# Minimum noise factor of the intrinsic MOSFET

## Problem

A receiver at $f=$ 1 GHz uses a long-channel MOSFET in saturation, in common-source connection, with $f_T=\omega_T/2\pi=$ 20 GHz, where $\omega_T=g_m/C_{gs}$. The model transistor has an assumed transconductance $g_m=$ 20 mS.

**Small-signal model.** Input admittance $j\omega C_{gs}$, transconductance $g_m$, no feedback from drain to gate. Extrinsic resistances and capacitances are left out.

**Noise model.** Time factor $e^{+j\omega t}$; one-sided spectral densities; $i_g$ and $i_d$ are counted into the gate and drain terminals. With channel conductance at zero drain bias equal to $g_m$:

$$S_d=4kT\gamma g_m,\qquad S_g=4kT\delta\,\frac{\omega^2C_{gs}^2}{5g_m},\qquad \frac{S_{gd}}{\sqrt{S_gS_d}}=+jc$$

Here $S_{gd}$ is the density of $\overline{i_g i_d^*}$, and $\gamma=2/3$, $\delta=4/3$, $c=\sqrt{5/32}=$ 0.395.

**Source.** Admittance $Y_s=G_s+jB_s$ with $G_s>0$ and thermal noise $4kTG_s$, uncorrelated with the transistor noise. Source and transistor are both at $T=$ 290 K. A lossless network sets $Y_s$.

Find:

1. the minimum noise factor $F_{\min}$, also in dB;
2. the source admittance that gives it;
3. the noise factor with a 50 Ω source connected directly.

## Solution

### Noise factor for any source

Current balance at the gate, with source noise $i_s$ flowing into the node:

$$(Y_s+j\omega C_{gs})\,v_{gs}=i_s-i_g$$

The short-circuit drain current is $g_mv_{gs}+i_d$, so

$$i_{out}=\frac{g_m}{Y_s+j\omega C_{gs}}\left[i_s-i_g+\frac{Y_s+j\omega C_{gs}}{g_m}\,i_d\right]$$

$F$ is the total output noise divided by the part due to the source. The prefactor cancels:

$$F=1+\frac{1}{4kTG_s}\left[S_g+\frac{|Y_s+j\omega C_{gs}|^2}{g_m^2}S_d-\frac{2}{g_m}\,\mathrm{Re}\{(Y_s+j\omega C_{gs})^*S_{gd}\}\right]$$

Scale the admittances by $\omega C_{gs}$:

$$G_s=p\,\omega C_{gs},\qquad B_s+\omega C_{gs}=q\,\omega C_{gs}$$

Since $\mathrm{Re}\{(p-jq)\,j\}=q$, and $\omega C_{gs}/g_m=\omega/\omega_T$,

$$F=1+\frac{\omega}{\omega_T}\,\frac1p\left[\gamma(p^2+q^2)-2qc\sqrt{\frac{\gamma\delta}{5}}+\frac{\delta}{5}\right]$$

$4kT$ has cancelled; $p$, $q$ and $F$ are dimensionless.

### Minimum

Complete the square in $q$:

$$F=1+\frac{\omega}{\omega_T}\left[\gamma p+\frac{\gamma}{p}\left(q-c\sqrt{\frac{\delta}{5\gamma}}\right)^2+\frac{\delta(1-c^2)}{5p}\right]$$

- The square vanishes at $q_{opt}=c\sqrt{\delta/(5\gamma)}=1/4$.
- The other two terms have a product independent of $p$. Their sum is least when they are equal: $p_{opt}=\sqrt{\delta(1-c^2)/(5\gamma)}=\sqrt{27/80}$.

Hence

$$F_{\min}=1+2\,\frac{\omega}{\omega_T}\sqrt{\frac{\gamma\delta(1-c^2)}{5}}$$

With $\gamma\delta=8/9$ and $1-c^2=27/32$, the root is $\sqrt{3/20}$:

$$F_{\min}=1+2\sqrt{\frac{3}{20}}\,\frac{\omega}{\omega_T}$$

The coefficient of $\omega/\omega_T$ is 0.775.

### 1. Minimum noise factor

$\omega/\omega_T=f/f_T=$ (1 GHz)/(20 GHz) = 0.0500.

$F_{\min}=$ 1 + 0.775 × 0.0500 = **1.039**, or $10\log_{10}F_{\min}=$ **0.165 dB**.

$g_m$ does not enter this result separately from $\omega_T$.

### 2. Optimum source

$C_{gs}=g_m/(2\pi f_T)=$ 159 fF, so $\omega C_{gs}=$ 1 mS.

- $G_{opt}=\sqrt{27/80}\;\omega C_{gs}=$ **0.581 mS**
- $B_{opt}=(q_{opt}-1)\,\omega C_{gs}=-\tfrac34\omega C_{gs}=$ **−0.750 mS**

The negative susceptance is inductive. A lossless shunt inductance $1/(\omega|B_{opt}|)=$ 212 nH provides it at $f$. It cancels three quarters of $\omega C_{gs}$; the correlation sets the remaining quarter.

Check by adding the contributions to $F-1$ at this source:

| Term | Contribution |
|---|---|
| Drain noise | 0.0230 |
| Gate noise | 0.0230 |
| Correlation | −0.00717 |
| Sum | 0.0387 |

The sum equals $F_{\min}-1$. Drain and gate noise contribute equally, and their correlation lowers the total.

### 3. Direct connection

Now $G_s=1/R_s=$ 20 mS and $B_s=0$, so $p=G_s/(\omega C_{gs})=$ 20 and $q=1$. The general formula gives

$F=$ **1.67**, or **2.22 dB**.

For this model transistor, the drain term $\gamma p\,\omega/\omega_T=\gamma G_s/g_m=$ 0.667 supplies more than nine tenths of $F-1$. Lossless transformation to $Y_{opt}$ lowers the noise factor from 1.67 to 1.039.

How much of this improvement comes from the source conductance, and how much from the susceptance? The plot shows $F$ against $G_s$ for $B_s=0$ and for $B_s=B_{opt}$, with $f=$ 1 GHz, $f_T=$ 20 GHz and $g_m=$ 20 mS held fixed. At the conductance of the direct connection the two curves nearly coincide, so most of the improvement comes from lowering $G_s$; the susceptance matters near $G_{opt}$ and below it.

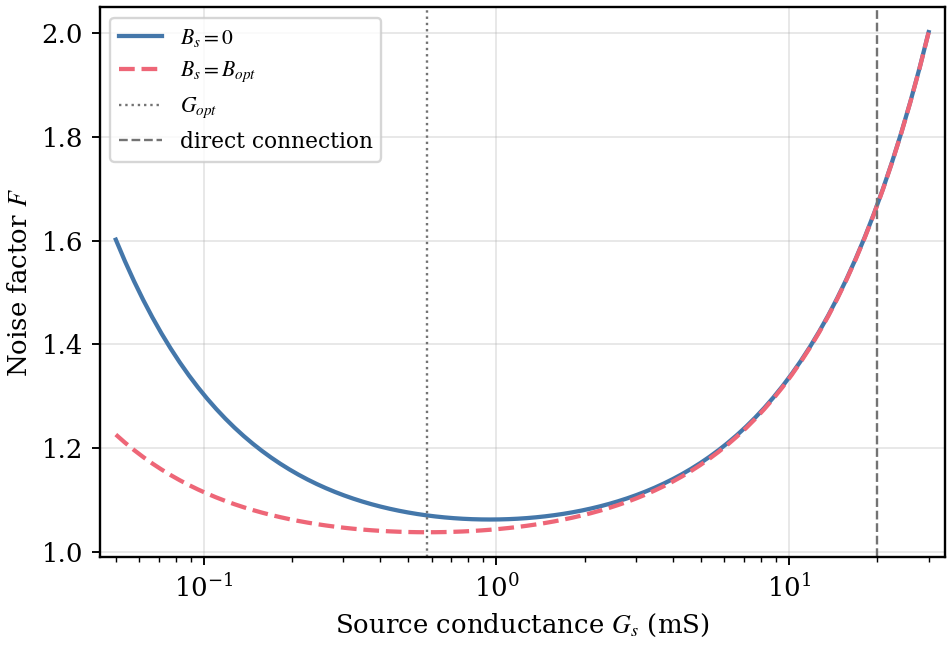

